\section*{Regular-solution parameter from bond counting: Si--Ge}

\textbf{Model.} A = Si and B = Ge share a diamond lattice of $N$ sites, $z=4$, without surfaces. Occupation is random, pressure is zero, and the mixing entropy is purely configurational. Pair energies $e_{ij}$ do not depend on composition and are counted from separated atoms, so a bond of strength $D_{ij}>0$ has $e_{ij}=-D_{ij}$. Assumed strengths: $D_{AA}=2.30$ eV, $D_{BB}=1.90$ eV, $D_{AB}=2.09$ eV.

A bond joins unlike atoms with probability $2x_Ax_B$. With $zN/2$ bonds in all,
\begin{equation}
N_{AA}=\tfrac12 zNx_A^2,\quad N_{BB}=\tfrac12 zNx_B^2,\quad N_{AB}=zNx_Ax_B .
\end{equation}

\subsection*{Wrong attempt}
\textbf{This derivation is wrong.} Sum the bond strengths:
\begin{equation}
H=N_{AA}D_{AA}+N_{BB}D_{BB}+N_{AB}D_{AB}\qquad\text{(wrong)}
\label{eq:wrong}
\end{equation}
Subtract the pure crystals, $\tfrac12 zN(x_AD_{AA}+x_BD_{BB})$, and set $N=N_{\mathrm{Av}}$:
\begin{equation}
\Delta H_{\mathrm{mix}}=\Omega' x_Ax_B,\quad
\Omega'=N_{\mathrm{Av}}z\left[D_{AB}-\tfrac12(D_{AA}+D_{BB})\right]\qquad\text{(wrong)}
\end{equation}
This gives $\Omega'=-3.86$ kJ/mol: mixing appears to release heat.

\subsection*{Symptom}
Exchange one atom of a large Si crystal with one of a large Ge crystal. Four Si--Si and four Ge--Ge bonds break; eight Si--Ge bonds form. The energy required is
\begin{equation}
4D_{AA}+4D_{BB}-8D_{AB}=+0.0800\ \text{eV}.
\end{equation}
For one foreign atom, $Nx_Ax_B\to1$ as $N\to\infty$. The wrong result therefore assigns the two crystals together $2\Omega'/N_{\mathrm{Av}}=-0.0800$ eV. The magnitude agrees; the sign does not.

\subsection*{Faulty line}
Equation~(\ref{eq:wrong}). A strength is the energy needed to break a bond; forming the bond lowers $H$ by that amount. Each $D_{ij}$ must be replaced by $e_{ij}=-D_{ij}$.

\subsection*{Mended derivation}
\begin{equation}
H=N_{AA}e_{AA}+N_{BB}e_{BB}+N_{AB}e_{AB}
\end{equation}
Subtract $\tfrac12 zN(x_Ae_{AA}+x_Be_{BB})$ and use $x_i^2-x_i=-x_Ax_B$. For one mole of atoms,
\begin{equation}
\Delta H_{\mathrm{mix}}=\Omega x_Ax_B,\quad
\Omega=N_{\mathrm{Av}}z\left[e_{AB}-\tfrac12(e_{AA}+e_{BB})\right].
\end{equation}
Here $\Omega=+3.86$ kJ/mol, and $2\Omega/N_{\mathrm{Av}}$ reproduces the exchange energy.

Random occupation gives the ideal mixing entropy, so the excess Gibbs energy for $n_A$ and $n_B$ moles is $G^{\mathrm{ex}}=\Omega n_An_B/(n_A+n_B)$. With the pure crystals as reference states, $RT\ln\gamma_i=\partial G^{\mathrm{ex}}/\partial n_i$:
\begin{equation}
RT\ln\gamma_A=\Omega x_B^2,\qquad RT\ln\gamma_B=\Omega x_A^2 .
\end{equation}

\subsection*{Size of the error}
Model values at $x_A=x_B=\tfrac12$ and $T=1000$ K:

\begin{tabular}{lcc}
 & wrong & mended\\
$\Delta H_{\mathrm{mix}}$ (kJ/mol) & $-0.965$ & $+0.965$\\
$\gamma_A=\gamma_B$ & 0.890 & 1.12
\end{tabular}

The enthalpy is too low by $\Omega/2=1.93$ kJ/mol; each activity coefficient is multiplied by a false factor $e^{-\Omega/(2RT)}=0.793$.

The phase diagram changes too. The molar Gibbs energy of mixing has curvature
\begin{equation}
\frac{\partial^2\Delta G_{\mathrm{mix}}}{\partial x_A^2}=\frac{RT}{x_Ax_B}-2\Omega .
\end{equation}
Since $x_Ax_B\le\tfrac14$, the curvature first vanishes on cooling at $x_A=\tfrac12$, where
\begin{equation}
T_c=\frac{\Omega}{2R}=232\ \text{K}.
\end{equation}
Below $T_c$ the mended model has a miscibility gap. With $\Omega'<0$ the curvature is positive at every $T>0$, and the gap is lost.

The mended and the wrong $\Delta G_{\mathrm{mix}}$ differ in shape below $T_c$, as plotted here against $x_A$ at $T=150$ K for the assumed bond strengths. The mended curve rises to a hump between two minima, whereas the wrong one has a single minimum at $x_A=\tfrac12$.

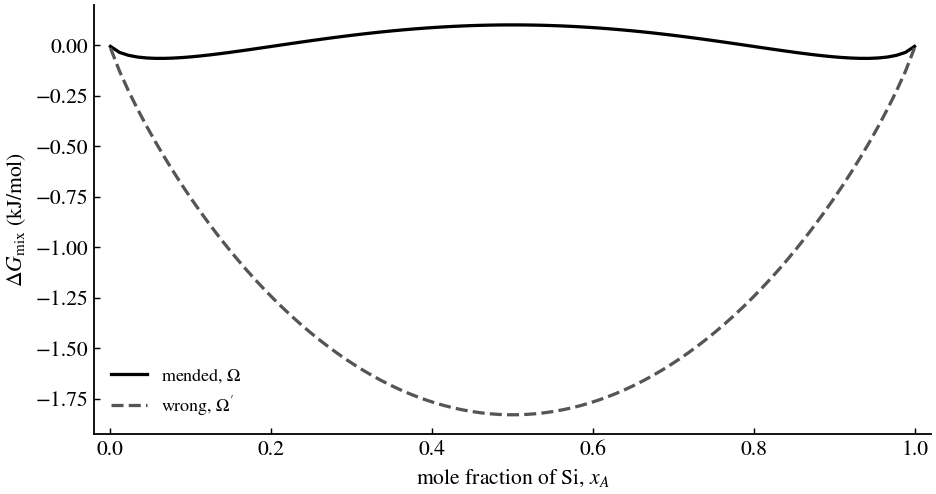

